# Standing-wave subbands of an N-layer slab, and the optical gap they give

## Premises

I stack $N$ identical layers, $n=1,\dots,N$, each repeating the one below at the layer spacing $c$. The in-plane wavevector $\mathbf k_\parallel$ is conserved, so I fix it and work along the stack.

For one band I assume:

- one orthonormal Wannier-type orbital $|n\rangle$ per layer, already Bloch-summed in the plane;
- the same layer energy $\varepsilon(\mathbf k_\parallel)$ in every layer, surface layers included;
- a real matrix element $-t_\perp(\mathbf k_\parallel)$ between adjacent layers, with $t_\perp>0$, and none beyond;
- nothing outside the slab to hop to.

In the infinite stack, the Bloch amplitude $e^{ik_z c n}$ gives

$$E_{\rm bulk}(\mathbf k_\parallel,k_z)=\varepsilon-t_\perp\left(e^{ik_zc}+e^{-ik_zc}\right)=\varepsilon-2t_\perp\cos k_zc .$$

## The slab as part of a folded supercell

For a slab state $\sum_n C_n|n\rangle$ the Schrödinger equation reads

$$\varepsilon C_n-t_\perp(C_{n-1}+C_{n+1})=E\,C_n,\qquad n=1,\dots,N,\qquad C_0=C_{N+1}=0 .$$

The two zeros express the missing neighbours: they remove the absent hopping terms from the end rows.

Now I describe the bulk with a supercell of $2(N+1)$ layers. At zero supercell wavevector, the amplitudes repeat after $2(N+1)$ layers, so the folded bulk wavevectors are

$$k_z=\frac{m\pi}{(N+1)c},\qquad m=-N,\dots,N+1 .$$

The states $m=p$ and $m=-p$, with $p=1,\dots,N$, have equal energy because the cosine is even. Their difference is therefore also an eigenstate of the periodic problem. With $\theta_p=p\pi/(N+1)$,

$$\frac{e^{i\theta_pn}-e^{-i\theta_pn}}{2i}=\sin\theta_pn .$$

This vanishes at $n=0$ and at $n=N+1$. On layers $1$ to $N$ it satisfies the periodic equations, which with those two zeros are the slab equations. I can also check this directly:

$$-t_\perp\left[\sin\theta_p(n-1)+\sin\theta_p(n+1)\right]=-2t_\perp\cos\theta_p\,\sin\theta_pn .$$

Hence

$$\boxed{E_p(\mathbf k_\parallel)=\varepsilon(\mathbf k_\parallel)-2t_\perp(\mathbf k_\parallel)\cos\frac{p\pi}{N+1},\qquad p=1,\dots,N}$$

**Nothing is missing.** The cosine decreases strictly between $0$ and $\pi$, so these are $N$ different eigenvalues of an $N\times N$ matrix, which has no more than $N$.

**Normalisation.** Adding the vanishing term $n=0$,

$$\sum_{n=1}^{N}\sin^2\theta_pn=\frac12\sum_{n=0}^{N}\left(1-\cos2\theta_pn\right)=\frac{N+1}{2}.$$

The cosine sum is the real part of a geometric series with ratio $e^{2\pi ip/(N+1)}\neq1$, whose $(N+1)$th power is 1, so it vanishes. The normalised amplitudes are

$$u_p(n)=\sqrt{\frac{2}{N+1}}\,\sin\theta_pn .$$

They are orthogonal because they belong to different eigenvalues of a real symmetric matrix.

So the subband energies are the bulk band cut at $k_z=p\pi/[(N+1)c]$. Each slab state is a standing wave built from $+k_z$ and $-k_z$.

## Shift of the band edge

At fixed $\mathbf k_\parallel$ the bulk minimum over $k_z$ is $\varepsilon-2t_\perp$, at $k_z=0$. The lowest subband lies above it by

$$\delta_N=2t_\perp\left(1-\cos\theta_1\right)=4t_\perp\sin^2\frac{\pi}{2(N+1)} .$$

The mass along the stack follows from the curvature at the minimum:

$$\frac{\hbar^2}{m^*}=\left.\frac{\partial^2E_{\rm bulk}}{\partial k_z^2}\right|_{k_z=0}=2t_\perp c^2 .$$

As $N$ grows, $\theta_1\to0$ and $2(1-\cos\theta_1)/\theta_1^2\to1$. The leading term is therefore

$$\delta_N\simeq t_\perp\theta_1^2=\frac{\hbar^2\pi^2}{2m^*L^2},\qquad L=(N+1)c .$$

The length is $(N+1)c$ because the standing wave has its nodes at the missing layers $0$ and $N+1$. Since $0<\sin x<x$ for $0<x<\pi$, the parabolic expression lies above the true $\delta_N$ at every finite $N$.

## Density of states

Here I add a premise: near $\mathbf k_\parallel=0$,

$$\varepsilon=\varepsilon(0)+\frac{\hbar^2}{2}\sum_{i=x,y}a_ik_i^2,\qquad t_\perp=t_\perp(0)-\frac{\hbar^2}{2}\sum_{i=x,y}b_ik_i^2 .$$

Inserting both into $E_p$ gives a parabola with the inverse masses

$$\frac1{m_{i,p}}=a_i+2b_i\cos\theta_p ,$$

which I take to be positive. The states below energy $E$ fill an ellipse with semi-axes $\sqrt{2m_{i,p}(E-E_p(0))}/\hbar$. With two spins and $1/(2\pi)^2$ wavevectors per unit area of the slab and of $\mathbf k_\parallel$ space, their number per area is

$$\frac{2}{(2\pi)^2}\,\pi\,\frac{2\sqrt{m_{x,p}m_{y,p}}}{\hbar^2}\,(E-E_p(0))=\frac{\sqrt{m_{x,p}m_{y,p}}}{\pi\hbar^2}\,(E-E_p(0)) .$$

Differentiating and summing over subbands,

$$g(E)=\sum_{p=1}^{N}\frac{\sqrt{m_{x,p}m_{y,p}}}{\pi\hbar^2}\,\Theta\big(E-E_p(0)\big),$$

where $\Theta$ is the unit step. This is a staircase within the energy range where the parabolas hold. Its steps have equal height if $t_\perp$ does not depend on $\mathbf k_\parallel$ ($b_i=0$); otherwise the height can change with $p$.

## From subbands to the optical gap

I apply the result to a conduction band with hopping element $-t_c$ and a valence band with $+t_v$, both $t_c,t_v>0$, and no hopping between the two bands. At $\mathbf k_\parallel=0$,

$$E_{c,p}=\varepsilon_c-2t_c\cos\theta_p,\qquad E_{v,p}=\varepsilon_v+2t_v\cos\theta_p .$$

Both bands share the amplitudes $u_p(n)$, because both matrices are a constant plus a multiple of the same nearest-layer matrix.

I let the light couple the two orbitals within a layer, with the same nonzero amplitude $M$ in every layer, and conserve $\mathbf k_\parallel$. Then

$$\langle c,p'|\hat M|v,p\rangle=M\sum_{n=1}^{N}u_{p'}(n)u_p(n)=M\,\delta_{pp'} .$$

Transitions therefore keep $p$. I leave out the electron–hole interaction, and take each conduction subband to have its minimum, and each valence subband its maximum, at $\mathbf k_\parallel=0$. The transition thresholds are

$$E_{pp}=\Delta-2T\cos\frac{p\pi}{N+1},\qquad \Delta=\varepsilon_c-\varepsilon_v,\quad T=t_c+t_v .$$

The optical gap is the smallest of them, $p=1$:

$$\boxed{E_{\rm opt}(N)=\Delta-2T\cos\frac{\pi}{N+1}}$$

For $N=1$ the cosine vanishes and the gap is $\Delta$. For $N\to\infty$ it falls to $\Delta-2T$. The inverse electron and hole masses along the stack add to $1/\mu=2Tc^2/\hbar^2$, so the leading large-$N$ form is

$$E_{\rm opt}(N)\simeq\Delta-2T+\frac{\hbar^2\pi^2}{2\mu L^2}.$$

## Numerical illustration: a model of few-layer black phosphorus

I represent few-layer black phosphorus by this two-band stack. All its parameters are assumed, so the numbers belong to the model:

- single-layer gap $\Delta=$ 1.8 eV;
- hoppings $t_c=$ 0.4 eV and $t_v=$ 0.3 eV, independent of $\mathbf k_\parallel$;
- layer spacing $c=$ 0.5 nm;
- in-plane conduction masses 0.2 and 1.0 in units of the electron mass $m_e$.

These give $T=$ 0.700 eV and $\mu=$ 0.218 $m_e$.

| $N$ | $E_{\rm opt}$ (eV) | large-$N$ form (eV) |
|---|---|---|
| 1 | 1.80 | 2.13 |
| 2 | 1.10 | 1.17 |
| 3 | 0.810 | 0.832 |
| 4 | 0.667 | 0.676 |
| 8 | 0.484 | 0.485 |
| $\infty$ | 0.400 | 0.400 |

For four layers, $L=5c=$ 2.50 nm. The optical gap lies 0.267 eV above the bulk gap, while the parabolic expression gives 0.276 eV, which is 3.4 percent more. The next allowed threshold, $p=2$, is at 1.37 eV.

The first conduction step of the four-layer density of states has height 1.87 × 10¹⁴ eV⁻¹ cm⁻². The second step, of equal height, begins 0.400 eV above the first, provided the parabolic in-plane dispersion extends that far.

Where do the transition thresholds of slabs with different $N$ lie on the bulk dispersion? The curve shows the bulk transition energy $\Delta-2T\cos k_zc$ at $\mathbf k_\parallel=0$, with $\Delta=$ 1.8 eV and $T=$ 0.700 eV, and the points show the thresholds $E_{pp}$ for one, two and four layers at $k_zc=p\pi/(N+1)$. All of them lie on the same curve, and the lowest point of each slab, its optical gap, moves down towards the bulk minimum as layers are added.

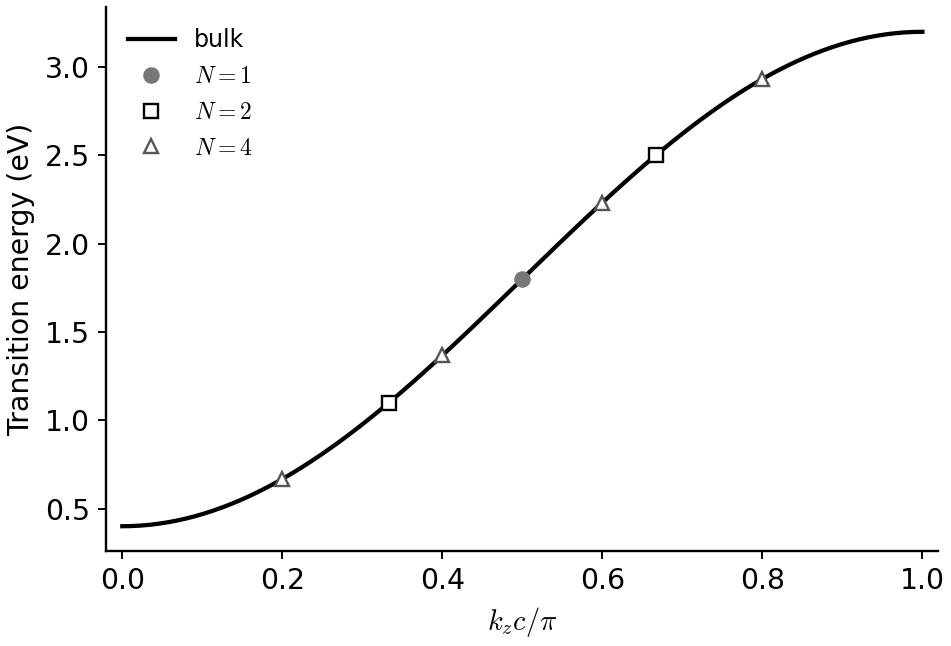

With these parameters, the model's optical gap falls from 1.80 eV in one layer to 0.667 eV in four.